## How a buried wedge void responds to dose and geometry

A wordline trench of width $w=$ 25 nm and depth $L=$ 250 nm is filled with TiN by atomic layer deposition. Every cycle uses the same precursor dose, which coats the walls to a depth of $B=$ 50 times the current gap. The fill leaves a void. How does its cross-sectional area $A$ change if one condition is altered and all others are kept?

1. The pulse time is doubled.
2. The trench is deepened to 300 nm.
3. The trench is widened to 30 nm.
4. The gas and walls are heated from 600 K to 660 K at fixed precursor pressure at the mouth.
5. The pulse time is quadrupled, but only once the gap has narrowed to 8 nm.
6. The precursor flux at the mouth is divided by 100.

### The model

Let $h$ be the gap between the two films and $z$ the depth below the mouth. The premises are as follows.

- Transport is molecular, with the Knudsen diffusivity $D=2hv/3$ based on the hydraulic diameter $2h$; $v$ is the mean thermal speed.
- The front is sharp and supply-limited: walls above it are saturated, and the gas density at the front is zero. The density profile above it is quasi-steady, and the gas stored in the trench is neglected.
- A saturated wall takes up $N_0$ precursor molecules per area and cycle and gains a fixed film thickness. The floor and the top surface take up nothing and gain no film.

The flux onto a surface at the mouth is $J_0=n_0v/4$, where $n_0$ is the gas density there. With the front at depth $z$, the supply per trench length is $hDn_0/z$. It saturates two walls, so

$$2N_0\frac{dz}{dt}=\frac{hDn_0}{z}=\frac{8h^2J_0}{3z}.$$

Integration from $z=0$ over a pulse of duration $t$ gives

$$z=Bh,\qquad B=\sqrt{\frac{8J_0t}{3N_0}} .$$

If $Bh$ exceeds $L$, the whole wall is coated.

### From the front to the void

At the start $Bw=$ 1250 nm, which exceeds $L$. The film therefore first grows along the whole wall, and the gap stays uniform. This ends at $h=L/B=$ 5 nm. From then on the front retreats towards the mouth as the gap narrows. Each new front lies above the preceding one, so the gas still travels through a uniform gap and $z=Bh$ continues to hold.

A wall element at depth $z$ receives its last film when $h=z/B$. In the limit of small thickness per cycle, the width left open there is $z/B$. The void is a wedge with its apex at the mouth and its base at the floor:

$$A=\int_0^L\frac{z}{B}\,dz=\frac{L^2}{2B}\qquad(Bw\ge L).$$

Counting by gap instead of by depth gives the same area. While the gap narrows by $dh$, a length $L-Bh$ of the trench is missed, and

$$\int_0^{L/B}(L-Bh)\,dh=\frac{L^2}{2B}.$$

For the original conditions $A=$ 625 nm², or 10 % of the trench cross-section.

Finite cycles show how the wedge becomes buried. Let each cycle narrow the gap by $\delta$, with $w$ and $L/B$ whole multiples of $\delta$. The last cycle starts at $h=\delta$ and closes the trench down to depth $B\delta$. Summing the missed areas with $n=L/(B\delta)$ gives

$$A_\delta=\sum_{k=1}^{n}\delta\,(L-Bk\delta)=\frac{L^2}{2B}\left(1-\frac{B\delta}{L}\right).$$

For an assumed growth of 0.05 nm per wall and cycle, $\delta=$ 0.100 nm. The seal is then 5 nm deep and the void area is 612.5 nm². The answers below use the limit $\delta\to0$.

### Prediction by reasoning

**1. Longer pulse: smaller void.** The front reaches farther at every gap below $L/B=$ 5 nm, so each depth goes on receiving film until the gap is narrower. Since the front depth grows as $\sqrt t$, doubling the pulse does not halve the void.

**2. Deeper trench: larger void.** The wedge becomes longer, and its base becomes wider in the same proportion. The area grows as the square of the depth.

**3. Wider trench: same void.** The width at which depth $z$ loses its supply is $z/B$ for any starting width of at least $L/B$. Extra width is filled during the stage in which the whole wall is coated.

**4. Hotter gas: slightly larger void.** At fixed pressure the density falls as $1/T$, while the thermal speed rises as $\sqrt T$. The flux $J_0$ thus falls as $T^{-1/2}$, and $B$ falls as $T^{-1/4}$.

**5. Late increase of the pulse: smaller void, as if the longer pulse had been used throughout.** At the moment of the change the original dose still coats the whole wall. No part of the void has yet been formed.

**6. Much smaller flux: much larger void, of a new shape.** The factor $B$ falls as $\sqrt{J_0}$. The front must be compared with the floor again before the wedge formula is used.

### Calculation

**1.** $B$ is multiplied by $\sqrt2$, so

$$A_1=\frac{A}{\sqrt2}.$$

This is 442 nm², a decrease of 29.3 %.

**2.** The initial reach $Bw$ still exceeds the new depth. The area is multiplied by the square of the depth ratio, 1.20, and becomes 900 nm². The increase is 44 %.

**3.** The condition $Bw\ge L$ remains fulfilled, and $A$ stays at 625 nm². The void's share of the cross-section, $L/(2Bw)$, falls from 10 % to 8.33 %, because the trench itself is larger.

**4.** For precursor molecules of mass $m$ at mouth pressure $p$, the ideal-gas flux is $J_0=p/\sqrt{2\pi mk_BT}$. With $N_0$ and $t$ fixed,

$$\frac{A_4}{A}=\left(\frac{T_1}{T_0}\right)^{1/4},$$

where $T_0$ and $T_1$ are the initial and final temperatures. The ratio is 1.024, which gives $A_4=$ 640 nm², an increase of 2.41 %.

**5.** The change is made at a gap of 8 nm, above the threshold $L/B=$ 5 nm. Afterwards the factor is $2B$, and the front starts to retreat at $h=L/(2B)=$ 2.50 nm. Hence

$$A_5=\int_0^{L/(2B)}(L-2Bh)\,dh=\frac{L^2}{4B}.$$

The void is halved, to 312.5 nm².

**6.** The new factor is $B_6=$ 5, and the first front reaches $B_6w=$ 125 nm, short of the floor. Below this depth the trench keeps its full width $w$; above it the wedge $z/B_6$ remains. Therefore

$$A_6=\int_0^{B_6w}\frac{z}{B_6}\,dz+w(L-B_6w)=wL-\frac{B_6w^2}{2}.$$

The void area is 4687.5 nm², larger than the original by a factor of 7.50. Using $L^2/(2B_6)$ outside its condition would give 6250 nm². That wedge would be wider than the trench at its base.

$B$ is varied here at fixed $w=$ 25 nm and $L=$ 250 nm, and the void area from the full model is plotted with the wedge formula. The two coincide above $B=L/w=$ 10. Below this value the wedge formula gives too large an area and eventually exceeds the trench cross-section, while the full result stays below it.

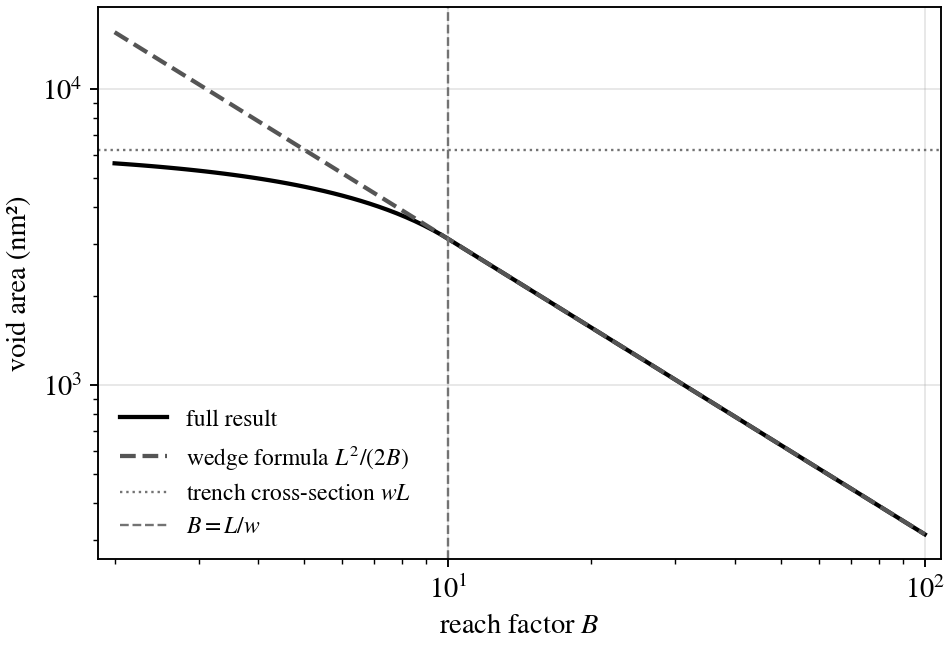

### The response in one line

As long as $Bw>L$, small independent changes obey

$$\frac{dA}{A}=2\frac{dL}{L}-\frac12\frac{dt}{t}-\frac12\frac{dJ_0}{J_0}+\frac12\frac{dN_0}{N_0}+0\cdot\frac{dw}{w}.$$

To offset a small relative increase in depth, the pulse time must rise by four times that relative amount. For a finite change, constant $A$ requires $t\propto L^4$ at fixed $J_0$ and $N_0$.